\section*{Ground state of the soft-core Coulomb potential in one dimension}

\subsection*{Model, conventions and result}

We use Hartree atomic units, with lengths in bohr and energies in hartree. One electron moves on the whole real line with the Hamiltonian
\begin{equation}
H=-\frac12\frac{d^2}{dx^2}+V(x),\qquad V(x)=-\frac{Z}{s},\qquad s=\sqrt{x^2+a^2},
\label{eq:H}
\end{equation}
where the charge $Z$ and the softening length $a$ are positive. Since $|V|\le Z/a$, the operator $H$ is self-adjoint on the domain of the kinetic energy. We call a function $\chi$ admissible if $\chi$ and $\chi'$ are square integrable, and for such a function
\begin{equation}
\langle\chi|H|\chi\rangle=\int\left(\tfrac12|\chi'|^2+V|\chi|^2\right)dx .
\label{eq:form}
\end{equation}
Integrals without limits run over the whole line. A ground state is a square-integrable eigenfunction whose eigenvalue is the minimum of $\langle\chi|H|\chi\rangle/\langle\chi|\chi\rangle$ over all nonzero admissible $\chi$.

The result of this page is that for
\begin{equation}
a^2=\frac{2}{Z^2}
\label{eq:cond}
\end{equation}
the ground state is nondegenerate and is given, without normalisation, by
\begin{equation}
\psi(x)=(1+Zs)\,e^{-Zs},\qquad E=-\frac{Z^2}{2}.
\label{eq:result}
\end{equation}
The substitution $\xi=Zx$ turns $H$ into $Z^2$ times the Hamiltonian with unit charge and softening length $Za$. Condition \eqref{eq:cond} therefore describes one scaled problem, $Za=\sqrt2$, for every $Z$.

Each of the two routes below first constructs an eigenfunction and then proves that no admissible function has a lower energy. Neither uses a step of the other.

\subsection*{Route 1: a terminating series in position space}

\paragraph{Change of variable.}
We look for an even solution $\psi(x)=\phi(s)$ with negative energy $E=-\kappa^2/2$, $\kappa>0$. From
\begin{equation}
\left(\frac{ds}{dx}\right)^2=1-\frac{a^2}{s^2},\qquad \frac{d^2s}{dx^2}=\frac{a^2}{s^3}
\end{equation}
the chain rule gives
\begin{equation}
\frac{d^2\psi}{dx^2}=\left(1-\frac{a^2}{s^2}\right)\phi''+\frac{a^2}{s^3}\,\phi' ,
\end{equation}
where a prime denotes the derivative of a function with respect to its own argument. Multiplying $H\psi=E\psi$ by $-2s^3$ leaves an equation with polynomial coefficients, to be satisfied for $s\ge a$:
\begin{equation}
s(s^2-a^2)\,\phi''+a^2\phi'+(2Zs^2-\kappa^2s^3)\,\phi=0 .
\label{eq:ode}
\end{equation}

\paragraph{Removing the exponential.}
The terms proportional to $s^3$ are $s^3(\phi''-\kappa^2\phi)$, and the decaying function that annuls them is $e^{-\kappa s}$. We therefore put $\phi=e^{-\kappa s}P(s)$, so that
\begin{equation}
\phi'=(P'-\kappa P)e^{-\kappa s},\qquad \phi''=(P''-2\kappa P'+\kappa^2P)e^{-\kappa s}.
\end{equation}
The two terms $\pm\kappa^2s^3P$ cancel, and \eqref{eq:ode} becomes $\mathcal{D}P=0$ with
\begin{equation}
\mathcal{D}P=s(s^2-a^2)P''+(a^2+2\kappa a^2s-2\kappa s^3)P'+(2Zs^2-\kappa^2a^2s-\kappa a^2)P .
\end{equation}
On a single power of $s$ this operator gives
\begin{equation}
\begin{aligned}
\mathcal{D}s^j={}&2(Z-\kappa j)\,s^{j+2}+\left[j(j-1)-\kappa^2a^2\right]s^{j+1}\\
&+\kappa a^2(2j-1)\,s^j-a^2j(j-2)\,s^{j-1}.
\end{aligned}
\label{eq:power}
\end{equation}

\paragraph{Termination.}
Let $P=\sum_{j=0}^{n}c_js^j$ with $c_n\ne0$. Then $\mathcal{D}P$ is a polynomial, and it vanishes for all $s\ge a$ if and only if each of its coefficients vanishes. By \eqref{eq:power} the coefficient of the highest power, $s^{n+2}$, is $2(Z-\kappa n)c_n$, so termination requires $\kappa n=Z$. Degree zero is excluded because $Z>0$. For degree one,
\begin{equation}
\begin{aligned}
\mathcal{D}(c_0+c_1s)={}&2(Z-\kappa)c_1\,s^3+(2Zc_0-\kappa^2a^2c_1)\,s^2\\
&+a^2(c_1-\kappa c_0)(\kappa s+1).
\end{aligned}
\label{eq:linear}
\end{equation}
The four coefficients give three conditions, since those of $s^1$ and $s^0$ are proportional:
\begin{equation}
\kappa=Z,\qquad c_1=\kappa c_0,\qquad \kappa^2a^2c_1=2Zc_0 .
\end{equation}
The first fixes $E=-Z^2/2$. The second fixes $P=1+Zs$ up to a constant factor. The third then reads $Z^3a^2=2Z$, which is \eqref{eq:cond}. Because $s\ge a>0$, the function $\psi=(1+Zs)e^{-Zs}$ is smooth in $x$, including at the origin. Its derivatives are
\begin{equation}
\psi'=-Z^2x\,e^{-Zs},\qquad \psi''=Z^2\left(Zs-1-\frac{2}{Zs}\right)e^{-Zs}.
\label{eq:derivs}
\end{equation}
All three functions decay exponentially, so $\psi$ is a square-integrable eigenfunction of $H$.

\paragraph{Minimality by completing a square.}
Since $\psi>0$ everywhere, we can define the smooth function
\begin{equation}
W(x)=-\frac{\psi'}{\psi}=\frac{Z^2x}{1+Zs},
\end{equation}
which satisfies $|W|<Z$ because $|x|<s$. Differentiating it and using the eigenvalue equation gives
\begin{equation}
W^2-W'=\frac{\psi''}{\psi}=2(V-E).
\label{eq:riccati}
\end{equation}
For any admissible $\chi$, of either parity or of none,
\begin{equation}
|\chi'+W\chi|^2=|\chi'|^2+W\,\frac{d|\chi|^2}{dx}+W^2|\chi|^2 .
\end{equation}
We integrate the middle term by parts. The boundary terms vanish because $W$ is bounded and an admissible function tends to zero at infinity. With \eqref{eq:form} and \eqref{eq:riccati} we obtain
\begin{equation}
\langle\chi|H-E|\chi\rangle=\frac12\int|\chi'+W\chi|^2\,dx\ge0 .
\label{eq:square}
\end{equation}
Equality requires $\chi'+W\chi=\psi\,(\chi/\psi)'=0$, that is, $\chi$ proportional to $\psi$. Hence \eqref{eq:result} is the ground state and is nondegenerate.

\subsection*{Route 2: a Bessel recurrence in momentum space}

\paragraph{Conventions.}
The Fourier transform and its inverse are
\begin{equation}
\tilde\chi(p)=\int e^{-ipx}\chi(x)\,dx,\qquad \chi(x)=\frac1{2\pi}\int e^{ipx}\tilde\chi(p)\,dp .
\end{equation}
For a trial energy $-\kappa^2/2$ with $\kappa>0$ we write $q=\sqrt{p^2+\kappa^2}$. The operator $\kappa^2-d^2/dx^2$ then acts on a transform as multiplication by $q^2$. For $z>0$ the modified Bessel functions of the second kind are
\begin{equation}
K_n(z)=\int_0^\infty e^{-z\cosh t}\cosh(nt)\,dt .
\label{eq:Kdef}
\end{equation}
They are positive, decay exponentially at large $z$, and obey
\begin{equation}
K_{n+1}(z)=K_{n-1}(z)+\frac{2n}{z}K_n(z),\qquad \frac{d}{dz}\frac{K_n(z)}{z^n}=-\frac{K_{n+1}(z)}{z^n}.
\label{eq:Krec}
\end{equation}

\paragraph{The basic transform.}
In the transform of $e^{-\kappa s}/s$ we substitute $x=a\sinh t$, so that $s=a\cosh t$ and $dx/s=dt$. We also write $\kappa=q\cos\theta$ and $p=q\sin\theta$ with $|\theta|<\pi/2$. The exponent becomes
\begin{equation}
\kappa s+ipx=a(\kappa\cosh t+ip\sinh t)=aq\cosh(t+i\theta).
\end{equation}
The integrand is an entire function of $t$, and $e^{-aq\cosh w}$ decays uniformly at both ends of the strip $|\mathrm{Im}\,w|\le|\theta|$. By Cauchy's theorem the path $w=t+i\theta$ can be moved to the real axis, and \eqref{eq:Kdef} gives
\begin{equation}
\int e^{-ipx}\,\frac{e^{-\kappa s}}{s}\,dx=\int e^{-aq\cosh w}\,dw=2K_0(aq).
\label{eq:basic}
\end{equation}

\paragraph{A ladder of transform pairs.}
For $n=0,1,2,\dots$ define $F_n(p)=K_n(aq)/q^n$, and let $f_n(x)$ be its inverse transform. Since $\partial q/\partial\kappa=\kappa/q$, the derivative rule in \eqref{eq:Krec} gives
\begin{equation}
F_{n+1}=-\frac{1}{a\kappa}\frac{\partial F_n}{\partial\kappa}.
\end{equation}
The exponential decay allows differentiation under the Fourier integral, so the $f_n$ obey the same rule. Starting from \eqref{eq:basic} and applying the rule twice, we find
\begin{equation}
f_0=\frac{e^{-\kappa s}}{2s},\qquad f_1=\frac{e^{-\kappa s}}{2a\kappa},\qquad f_2=\frac{(1+\kappa s)\,e^{-\kappa s}}{2a^2\kappa^3}.
\label{eq:ladder}
\end{equation}

\paragraph{The recurrence as a Schr\"odinger equation.}
Dividing the recurrence in \eqref{eq:Krec}, taken at $z=aq$, by $q^{n-1}$ gives
\begin{equation}
q^2F_{n+1}=F_{n-1}+\frac{2n}{a}F_n .
\end{equation}
The lowest case that stays within our ladder is $n=1$. Its inverse transform is
\begin{equation}
\left(\kappa^2-\frac{d^2}{dx^2}\right)f_2=f_0+\frac2a\,f_1 .
\end{equation}
This is the Schr\"odinger equation $-\tfrac12f_2''+Uf_2=-\tfrac12\kappa^2f_2$ for the potential $U=-(f_0+2f_1/a)/(2f_2)$. Inserting \eqref{eq:ladder} and separating partial fractions,
\begin{equation}
U=-\frac{\kappa^2(a^2\kappa+2s)}{2s(1+\kappa s)}=-\frac{a^2\kappa^3}{2s}+\frac{\kappa^2(a^2\kappa^2-2)}{2(1+\kappa s)} .
\label{eq:U}
\end{equation}
Thus $f_2$ is an eigenfunction in the potential $U$ for every positive $a$ and $\kappa$. The functions $1/s$ and $1/(1+\kappa s)$ are linearly independent, so $U$ equals $-Z/s$ if and only if
\begin{equation}
a^2\kappa^2=2,\qquad a^2\kappa^3=2Z .
\end{equation}
The ratio of these equations gives $\kappa=Z$, and hence $E=-Z^2/2$ and $a^2=2/Z^2$. The eigenfunction $\psi=4Zf_2$ is the one in \eqref{eq:result}, and its transform is
\begin{equation}
\tilde\psi(p)=\frac{4Z}{p^2+Z^2}\,K_2\!\left(a\sqrt{p^2+Z^2}\right).
\label{eq:psip}
\end{equation}
This function is positive for all $p$ and decays exponentially, so $\psi$ is admissible.

\paragraph{Minimality from a positive kernel.}
As $\kappa\to0$, both sides of \eqref{eq:basic} converge in the mean square, by dominated convergence and Plancherel's theorem. The transform of $1/s$ is therefore $2K_0(a|p|)$. Its singularity at $p=0$ is logarithmic, so it is integrable, and convolution with it is a bounded operator on square-integrable functions. We abbreviate $G(p,p')=K_0(a|p-p'|)$, a symmetric and positive kernel. By the convolution theorem the eigenvalue equation reads
\begin{equation}
\frac{p^2+Z^2}{2}\,\tilde\psi(p)=\frac{Z}{\pi}\int G(p,p')\,\tilde\psi(p')\,dp' .
\label{eq:inteq}
\end{equation}
For any admissible $\chi$, Plancherel's theorem gives
\begin{equation}
\begin{aligned}
\langle\chi|H-E|\chi\rangle={}&\frac1{2\pi}\int\frac{p^2+Z^2}{2}\,|\tilde\chi(p)|^2\,dp\\
&-\frac{Z}{2\pi^2}\iint G(p,p')\,\tilde\chi^*(p)\,\tilde\chi(p')\,dp\,dp' .
\end{aligned}
\end{equation}
Because $\tilde\psi>0$, we may write $\tilde\chi=\tilde\psi\,g$. By \eqref{eq:inteq} the first term then equals $Z/(2\pi^2)$ times the double integral of $G\,\tilde\psi(p)\tilde\psi(p')|g(p)|^2$. The symmetry of $G$ lets us replace $|g(p)|^2$ by the mean of $|g(p)|^2$ and $|g(p')|^2$, and $g^*(p)g(p')$ in the second term by its real part. The two terms combine into
\begin{equation}
\langle\chi|H-E|\chi\rangle=\frac{Z}{4\pi^2}\iint G(p,p')\,\tilde\psi(p)\,\tilde\psi(p')\,|g(p)-g(p')|^2\,dp\,dp'\ge0 .
\label{eq:kernel}
\end{equation}
The weight multiplying $|g(p)-g(p')|^2$ is strictly positive, so equality requires $g$ to be constant. Again \eqref{eq:result} is the ground state and is nondegenerate.

\subsection*{What each route assumes}

\paragraph{Common premises.}
Both routes take one particle of unit mass on the infinite line, the continuum kinetic energy of \eqref{eq:H}, and $Z>0$, $a>0$. Both choose a family of trial functions and find the value of $a$ at which a member of that family is an eigenfunction. The choice places no restriction on the minimality proofs, since \eqref{eq:square} and \eqref{eq:kernel} hold for every admissible $\chi$.

\paragraph{Route 1.}
The construction fixes the potential and assumes that the solution is even and equals $e^{-\kappa s}$ times a polynomial in $s$ of the lowest possible degree. It needs the chain rule and the comparison of polynomial coefficients. The minimality proof uses the positivity of $\psi$ in position space, the boundedness of $W$, and a kinetic energy given by a second derivative, which is what makes the integration by parts produce a square. The sign of the potential does not enter that proof.

\paragraph{Route 2.}
The construction assumes that the transform of the solution is the single ladder member $F_2$, and lets the recurrence determine the potential. It needs Cauchy's theorem, the Bessel identities \eqref{eq:Krec} and Fourier inversion. The minimality proof uses the Plancherel and convolution theorems, the positivity of $\tilde\psi$ in momentum space, and the negativity of the transform of the potential, $-2ZK_0(a|p|)$. The kinetic energy enters that proof as a multiplier in $p$, and its quadratic form plays no part in the symmetrisation.

\paragraph{The condition on the softening length.}
Both routes show that \eqref{eq:cond} is sufficient for a ground-state energy of $-Z^2/2$. It is also necessary, because at fixed $Z$ the potential increases strictly with $a$ at every $x$. For $a<\sqrt2/Z$, the function \eqref{eq:result} built with $a=\sqrt2/Z$ is a trial function with energy below $-Z^2/2$. For $a>\sqrt2/Z$, every nonzero admissible function has energy above $-Z^2/2$. A solver that is to be compared with this energy must therefore have $2/Z^2$ under the square root of its potential.

\subsection*{Reference values for a grid solver}

\paragraph{Norm and energy components.}
With the Hartree and exchange--correlation potentials switched off, the Kohn--Sham equation of a one-dimensional model with external potential $V$ is the eigenvalue problem of \eqref{eq:H}. Its integrals follow from the moments $J_m=\int s^me^{-2Zs}dx$. The substitution $x=a\sinh t$ and \eqref{eq:Kdef} give
\begin{equation}
J_{-1}=2K_0,\quad J_0=2aK_1,\quad J_1=a^2(K_0+K_2),\quad J_2=\tfrac12a^3(3K_1+K_3),
\end{equation}
where from here on each $K_n$ has the argument $2Za=2\sqrt2$. Eliminating $K_2$ and $K_3$ with \eqref{eq:Krec}, we get the norm
\begin{equation}
\int\psi^2dx=J_0+2ZJ_1+Z^2J_2=\frac{D}{Z},\qquad D=10K_0+9\sqrt2\,K_1 ,
\end{equation}
and the mean potential energy
\begin{equation}
\langle V\rangle=-\frac{Z^2}{D}\left(J_{-1}+2ZJ_0+Z^2J_1\right)=-Z^2\,\frac{6K_0+5\sqrt2\,K_1}{D}.
\end{equation}
Numerically $D=1.052421$ and $\langle V\rangle=-0.573458\,Z^2$, so the kinetic energy is $E-\langle V\rangle=0.073458\,Z^2$.

\paragraph{Density.}
If the orbital holds $N_e$ electrons, with $N_e=1$ or $2$, the density is $\rho=N_eZ\psi^2/D$, and $\rho(0)=0.327334\,N_eZ$. By \eqref{eq:riccati},
\begin{equation}
\frac{(\sqrt\rho)''}{2\sqrt\rho}=\frac{Z^2}{2}-\frac{Z}{s},
\end{equation}
which is the reference for a routine that recovers the Kohn--Sham potential, measured from the orbital energy, from a density.

This relation recovers $V-E$ from the density, and the figure shows both $\rho/(N_eZ)$ and $V/Z^2$ against $\xi=Zx$ for $a^2=2/Z^2$, where the curves are the same for every $Z$. The density has a smooth maximum, without a cusp, above the bottom of the well at $V(0)=-0.707\,Z^2$. The potential crosses $E=-Z^2/2$ at the turning points $\xi=\pm\sqrt2$, where $(\sqrt\rho)''$ changes sign; farther out the density decays exponentially, while the potential approaches zero only as $-Z/|x|$.

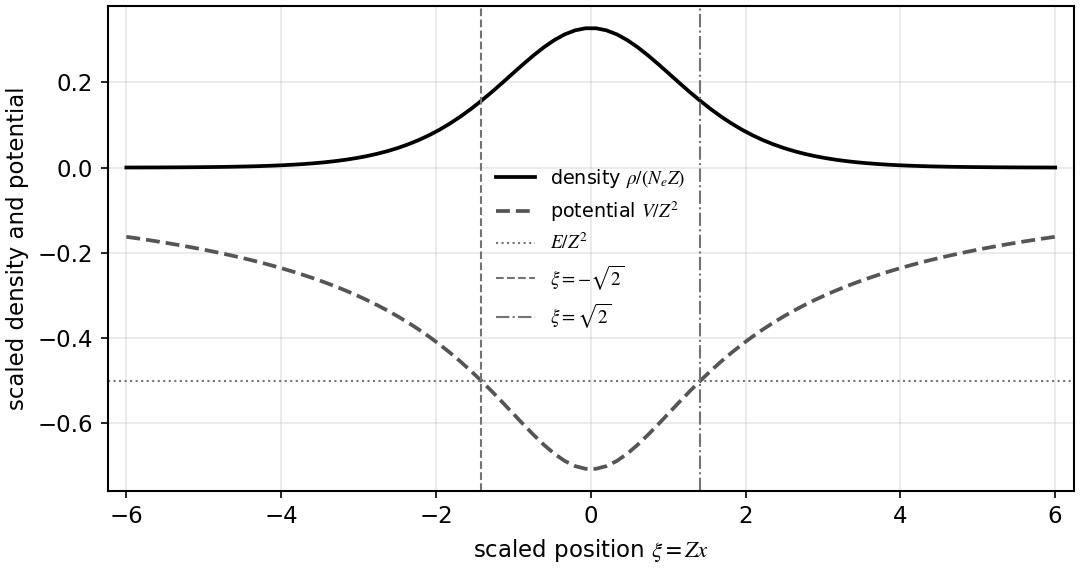

\paragraph{Three-point grid.}
On the points $x_j=jh$, with $y_j=0$ at $x_j=\pm L$, take the discrete problem
\begin{equation}
-\frac{y_{j+1}-2y_j+y_{j-1}}{2h^2}+V(x_j)\,y_j=E_h\,y_j .
\label{eq:grid}
\end{equation}
By Taylor's theorem the difference quotient adds $-(h^2/24)\,d^4/dx^4$ to $H$ at order $h^2$. First-order perturbation theory on the infinite line, with two integrations by parts and \eqref{eq:derivs}, gives the shift of the ground-state energy at that order as $-CZ^4h^2$, where
\begin{equation}
C=\frac{1}{24D}\int\left(\sigma-1-\frac2\sigma\right)^2e^{-2\sigma}\,d\xi,\qquad \sigma=\sqrt{\xi^2+2}.
\end{equation}
Quadrature gives $C=0.003448$. Since $C$ is positive, the leading error lowers the energy.

For an assumed model charge $Z=1$ and a half-width $L=16$ bohr, the lowest eigenvalue of \eqref{eq:grid} takes the following values.

\begin{center}
\begin{tabular}{ccc}
\hline
$h$ (bohr) & $E_h$ (hartree) & $(E_h-E)/h^2$ (hartree/bohr$^2$)\\
\hline
0.8 & $-0.5023199$ & $-0.003625$\\
0.4 & $-0.5005567$ & $-0.003480$\\
0.2 & $-0.5001382$ & $-0.003456$\\
\hline
\end{tabular}
\end{center}

All three eigenvalues lie below $E$, and the last entry of the third column agrees with $-CZ^4$ to within one per cent. At $h=0.4$ bohr, widening the box to $L=20$ bohr changes the eigenvalue by less than $10^{-9}$ hartree. The combination $(4E_h-E_{2h})/3$ cancels the $h^2$ term, and for the two finest grids it gives $-0.4999987$ hartree, within $10^{-5}$ hartree of $E=-Z^2/2$.